Problem 1. Three steps and one rate law

Lecturer: A gas of molecules A turns into product P at a fixed temperature T. Call a molecule energised, A*, if it holds enough internal energy to react, and let M be any collision partner. Take three steps with mass-action rates:

A + M → A* + M, rate k₁[M][A]
A* + M → A + M, rate k₋₁[M][A*]
A* → P, rate k₂[A*]

Square brackets are numbers of molecules per volume. The premises are that the gas is uniform, [M] is constant in time, all partners are equally effective, P does not react back, and the three coefficients depend on neither time nor concentration. One k₂ serves for every energised molecule. Define k_uni by d[P]/dt = k_uni[A], and find it on the supposition that A* is in a steady state.

Solution

Student: Why keep A* at all? If a collision supplies the energy, I would write A + M → P + M.

Lecturer: That single step gives a rate proportional to [M] at every pressure. In the three-step scheme the energised molecule waits, for a mean time 1/k₂ if left alone, and a second collision can take its energy away first. Introduce the deactivation frequency ω = k₋₁[M] and the ratio φ = k₁/k₋₁, so that k₁[M] = φω. The rate equations are

d[A]/dt = −φω[A] + ω[A*],   (1)
d[A*]/dt = φω[A] − (ω + k₂)[A*].   (2)

With the reaction switched off, k₂ = 0, both derivatives vanish at [A*]/[A] = φ, so φ is the equilibrium ratio of energised to ordinary molecules. With the reaction on, setting the right side of (2) to zero gives

[A*]/[A] = φω/(ω + k₂).   (3)

Since d[P]/dt = k₂[A*],

k_uni = φωk₂/(ω + k₂) = k₁k₂[M]/(k₋₁[M] + k₂).   (4)

Student: If this is a race between reaction and deactivation, I should get (4) by following one molecule.

Lecturer: A molecule energised at time zero is still energised at time t with probability exp[−(ω + k₂)t]. It reacts in the next interval dt with probability k₂ dt, and integration over all t gives the reaction probability k₂/(ω + k₂). Multiplying by the activation frequency k₁[M] returns (4). That probability is below one, so k_uni < k₁[M] whatever k₂ may be.

Problem 2. The price of the steady state

Student: You set d[A*]/dt to zero, yet (3) makes [A*] proportional to [A], which decays. Those statements contradict each other.

Lecturer: Then solve (1) and (2) without the steady state. Bound the difference between the slow decay constant and k_uni, and find how long the gas takes to settle into the slow decay.

Solution

Lecturer: The equations are linear with constant coefficients, so try both concentrations proportional to exp(−λt). A nonzero solution requires

D(λ) = (λ − φω)(λ − ω − k₂) − φω² = λ² − (φω + ω + k₂)λ + φωk₂ = 0.

Call the roots λ₋ and λ₊, with λ₋ the smaller. Their sum is φω + ω + k₂ and their product is φωk₂.

Student: The quadratic formula gives me a square root that looks nothing like (4).

Lecturer: Evaluate D at λ = ω + k₂, where it equals −φω². An upward parabola that is negative there has two real roots, one on each side of that point. Their product is positive, so both are positive, and λ₊ is less than their sum. Hence

ω + k₂ < λ₊ < φω + ω + k₂ < (1 + φ)(ω + k₂).

Now use λ₋ = φωk₂/λ₊ and compare with (4):

k_uni/(1 + φ) < λ₋ < k_uni.   (5)

At every [M], the slow decay constant falls short of k_uni by less than the fraction φ. For a trial model with an assumed φ = 0.01 and ω = k₂, the quadratic gives λ₋/k_uni = 0.9975.

Student: But there are two exponentials. If I start without any A*, equation (3) is false at t = 0.

Lecturer: For that start, with initial concentration [A]₀, the combination that vanishes at t = 0 and has the initial slope φω[A]₀ demanded by (2) is

[A*] = φω[A]₀ [exp(−λ₋t) − exp(−λ₊t)]/(λ₊ − λ₋).

The fast term dies with the time constant 1/λ₊, which is shorter than 1/(ω + k₂). Because (ω + k₂)² ≥ 4ωk₂, the two rates obey

λ₋/λ₊ < λ₋/(ω + k₂) < φωk₂/(ω + k₂)² ≤ φ/4.

Once the fast term has gone, d[A*]/dt = −λ₋[A*]. The derivative we dropped is then smaller in size than φ/4 times the loss term (ω + k₂)[A*] that we kept, which resolves your contradiction. From here on we take φ ≪ 1 and t ≫ 1/(ω + k₂) as the premises of the steady state.

Problem 3. The fall-off curve

Lecturer: Find the limits of (4) at high and low [M]. Write 1/k_uni in terms of them, locate the concentration at which k_uni has half its limiting value, and find the reaction order of pure A.

Solution

Student: For k₋₁[M] ≫ k₂ I drop k₂ from the denominator and [M] cancels, leaving

k∞ = k₁k₂/k₋₁ = φk₂.

For k₋₁[M] ≪ k₂ it is k₂ that cancels, and k_uni tends to k₁[M]. But I distrust the first limit: collisions supply all the energy, so how can more collisions fail to speed up the reaction?

Lecturer: They raise activation and deactivation in the same proportion. By (3), [A*]/[A] approaches the equilibrium ratio φ from below and cannot pass it, so the rate per molecule saturates at φk₂. In the other limit the reaction probability of an energised molecule tends to one, and the rate is that of activation.

Now invert (4) and split the fraction into k₋₁/(k₁k₂) and 1/(k₁[M]):

1/k_uni = 1/k∞ + 1/(k₁[M]).   (6)

This is the Lindemann-Christiansen fall-off law. Its two terms are equal, and k_uni = k∞/2, at

[M]½ = k∞/k₁ = k₂/k₋₁.   (7)

At that concentration ω = k₂, so an energised molecule is as likely to react as to be deactivated. With the reduced concentration x = [M]/[M]½ = ω/k₂, the law becomes

k_uni/k∞ = x/(1 + x).   (8)

Student: So the reaction switches from second order to first order at [M]½?

Lecturer: The change is gradual. By (8), k_uni/k∞ is 1/10 at x = 1/9 and 9/10 at x = 9, so that passage takes a factor of 9² in concentration, whatever the three coefficients are. For the order, compare fresh fillings of pure A, in which φ ≪ 1 lets us put [M] = [A]. The initial rate after the transient is v = k_uni[A], proportional to x²/(1 + x), and the order is

n = d ln v/d ln[A] = 2 − x/(1 + x) = 1 + 1/(1 + x).   (9)

It runs from 2 at small x through 3/2 at x = 1 to 1 at large x.

Problem 4. What two readings determine

Lecturer: Take a model of a process gas, silane in a carrier at 770 K. Assume that it is lost by the single step SiH₄ → SiH₂ + H₂ under the premises above, and that it is so dilute that [M] is the constant concentration of the carrier. The gas is ideal, so its pressure is p = [M]k_BT, with k_B the Boltzmann constant. Two made-up readings are k′ = 0.002 s⁻¹ at p′ = 100 Pa and k″ = 0.01 s⁻¹ at p″ = 1000 Pa. Find k∞, the half-way pressure p½ = [M]½k_BT, and k₁.

Solution

Student: Neither reading need be near a limit. How can I get k∞ without reaching the plateau?

Lecturer: Since x = p/p½, equation (8) inverts to

1/k_uni = 1/k∞ + B/p, with B = p½/k∞.   (10)

This is a straight line in 1/p, and two points fix it. Its slope is

B = (1/k′ − 1/k″)/(1/p′ − 1/p″) = 4.44 × 10⁴ Pa s.

The intercept 1/k∞ = 1/k″ − B/p″ gives k∞ = 0.0180 s⁻¹, and then p½ = Bk∞ = 800 Pa. The reading at the higher pressure is thus the fraction 0.556 of the limit. From (7), k₁ = k∞k_BT/p½ = 2.39 × 10⁻¹⁹ cm³ s⁻¹. These values belong to the model and its made-up readings.

Student: With more readings I could get k₂ as well, and with it the lifetime of A*.

Lecturer: Multiply k₋₁ and k₂ by the same factor, and (4) is unchanged at every [M]. The steady-state curve therefore fixes k₁ and the ratio k₂/k₋₁, and separating k₂ from k₋₁ takes a further premise.

Student: And you fitted two constants to two points, so you have not tested the law.

Lecturer: The test is a third reading, which has to lie on the same line. At p = 300 Pa, equation (10) requires k_uni = 0.00491 s⁻¹, with no constant left to adjust.

Problem 5. The premise of a single k₂

Student: I object to giving all energised molecules the same k₂. Suppose their reaction rate depends on their energy. Can I just put an average into (6)?

Lecturer: Divide them into groups A*ᵢ of energy Eᵢ, each with its own microcanonical rate coefficient κᵢ and equilibrium ratio φᵢ to A. Assume that group i is fed from A at the frequency φᵢω, that deactivation returns it to A at the same frequency ω for all groups, and that there is no transfer between groups. Keep φ = Σφᵢ ≪ 1. Find the steady-state rate coefficient k_groups and compare it with the law (6) that has the same two limits.

Solution

Student: Each group obeys an equation like (2), so each contributes a term like (4):

k_groups = Σ φᵢωκᵢ/(ω + κᵢ).   (11)

For small ω this tends to φω = k₁[M]. For large ω it tends to Σφᵢκᵢ, which is φk₂ if I define k₂ as the average Σφᵢκᵢ/φ. Both limits agree with (6), so the average seems to work.

Lecturer: Check between the limits. Put δᵢ = κᵢ − k₂ and use the identity

ωκᵢ/(ω + κᵢ) = ωk₂/(ω + k₂) + ω²δᵢ/(ω + k₂)² − ω²δᵢ²/[(ω + k₂)²(ω + κᵢ)].

Multiply by φᵢ and sum. The first term gives k_uni of (4), and the second drops out because Σφᵢδᵢ = 0 by your definition of k₂. What remains is

k_groups = k_uni − [ω/(ω + k₂)]² Σ φᵢδᵢ²/(ω + κᵢ).   (12)

No term of the last sum is negative, and the sum vanishes if and only if all populated groups have the same κᵢ. Under these premises the Lindemann-Christiansen curve is an upper bound on the curve with the same limits, and any spread of the κᵢ lowers the rate at every finite, nonzero [M].

Student: Then (7) no longer marks the half-way point.

Lecturer: With a spread, k_groups is below k∞/2 at x = 1. Each term of (11) rises with ω, so the half-way point moves above k∞/k₁. Take two groups with equal φᵢ and with κᵢ = (1 − Δ)k₂ and (1 + Δ)k₂, for an assumed Δ = 0.8. At x = 1, equation (11) gives k_groups/k∞ = 0.405 instead of 1/2, and solving it for the value 1/2 gives x = 1.52. The single k₂ is thus a premise of (6) and (7) that averaging does not remove.

Problem 6. Cyclopropane to propene

Lecturer: Apply the law, with a single k₂, to a model of the isomerisation of cyclopropane to propene in a closed vessel at T = 770 K. The gas is ideal and starts as pure reactant. Both isomers are C₃H₆, with mass m = 42 amu.

Assume that both collide as hard spheres of diameter d = 0.5 nm, that they are equally effective partners, and that every collision deactivates A*. Treat A and A* as two levels separated by an assumed molar energy E₀ = 270 kJ/mol, the upper one having an assumed g = 2 × 10⁷ times as many states as the lower. Assume also k₂ = 5 × 10⁷ s⁻¹. Find k₁, k₋₁, k∞ and p½, check the steady state, and work out the rate coefficient, order and half-life across the fall-off.

Solution

Lecturer: The Boltzmann distribution, with R the gas constant, gives the equilibrium ratio

φ = g exp(−E₀/RT) = 9.67 × 10⁻¹²,

so that k∞ = φk₂ = 4.83 × 10⁻⁴ s⁻¹. For a Maxwell distribution the mean relative speed of two molecules, with reduced mass μ = m/2, is

u = √[8k_BT/(πμ)] = 881 m/s.

The collision cross section is πd², and hence

k₋₁ = πd²u = 6.92 × 10⁻¹⁰ cm³ s⁻¹.

Student: The partners are like molecules. Have you lost a factor of 1/2?

Lecturer: That factor prevents double counting when you count the collisions of all pairs in a volume. Here ω counts the collisions of one chosen molecule, which meets each partner once in the count, so ω = πd²u[M]. Continuing,

k₁ = φk₋₁ = 6.69 × 10⁻²¹ cm³ s⁻¹,
[M]½ = k₂/k₋₁ = 7.23 × 10¹⁶ cm⁻³,
p½ = [M]½k_BT = 768 Pa.

By (5), the relative error of the steady-state decay constant is below φ = 9.7 × 10⁻¹² at every pressure. The time constant of the transient is shorter than 1/k₂ = 20 ns.

Student: The reactant is its own collision partner, and it gets used up. That breaks your premise of constant [M].

Lecturer: Each molecule of cyclopropane that disappears becomes one of propene, which we assumed to be an equally effective partner. The total [M] = p/(k_BT) therefore stays fixed, and after the transient

[A] = [A]₀ exp(−k_uni t), with half-life t½ = (ln 2)/k_uni.

Equations (8) and (9), with x = p/p½, give for the model:

p = 10 Pa: k_uni = 6.21 × 10⁻⁶ s⁻¹, n = 1.99, t½ = 1.12 × 10⁵ s
p = 100 Pa: k_uni = 5.57 × 10⁻⁵ s⁻¹, n = 1.88, t½ = 1.24 × 10⁴ s
p = 1000 Pa: k_uni = 2.73 × 10⁻⁴ s⁻¹, n = 1.43, t½ = 2540 s
p = 10 kPa: k_uni = 4.49 × 10⁻⁴ s⁻¹, n = 1.07, t½ = 1540 s
p = 100 kPa: k_uni = 4.80 × 10⁻⁴ s⁻¹, n = 1.01, t½ = 1440 s

Student: Your first line has an order close to 2, and yet you claim an exponential decay, which is first order.

Lecturer: The order n compares different fillings, in which [A] and [M] change together. Within one run [A] falls while [M] stays fixed, so the decay is exponential, and the fall-off appears as a half-life that depends on the filling pressure.

The filling pressure p runs from 10 Pa to 100 kPa in the plot, which shows k_uni of the cyclopropane model at 770 K on logarithmic axes. The curve follows the activation line k₁[M] at low pressure and levels off towards k∞ = 4.83 × 10⁻⁴ s⁻¹ at high pressure, staying below both. The two limits cross at p½ = 768 Pa, where k_uni is half of either.

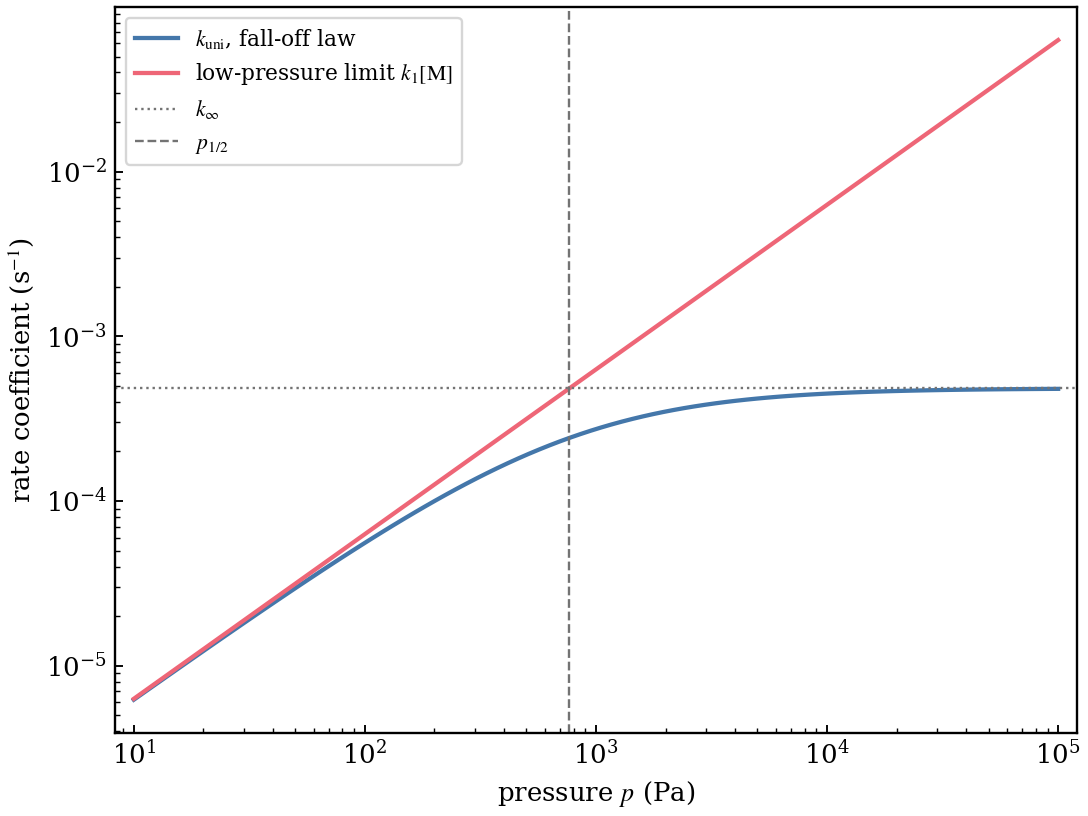

Student: I also suspect the factor g. Why not take the collision frequency times exp(−E₀/RT) as the activation frequency, and adjust k₂?

Lecturer: That is the case g = 1. Problem 1 showed that k_uni < k₁[M], so at 100 kPa no choice of k₂ could then lift k_uni above ω exp(−E₀/RT) = 3.15 × 10⁻⁹ s⁻¹. The last line of our list is larger than this ceiling by a factor of 1.5 × 10⁵. At fixed E₀ and d, a change of k₂ cannot make up for the number of energised states.

Student: Then the numbers depend on what you assumed, and on holding the temperature at 770 K.

Lecturer: They are the model's values, and the formulas show how they move. With g, E₀, k₂ and d held fixed, k∞ = gk₂ exp(−E₀/RT), while p½ = k₂k_BT/(πd²u) contains neither g nor E₀ and grows as √T. Warming to 780 K multiplies k∞ by 1.72 and p½ by 1.006. At 770 K the model isomerisation runs at half its limiting rate coefficient at 768 Pa and reaches 9/10 of it at 9p½ = 6.91 kPa, and its half-life approaches (ln 2)/k∞ = 1430 s as the pressure rises.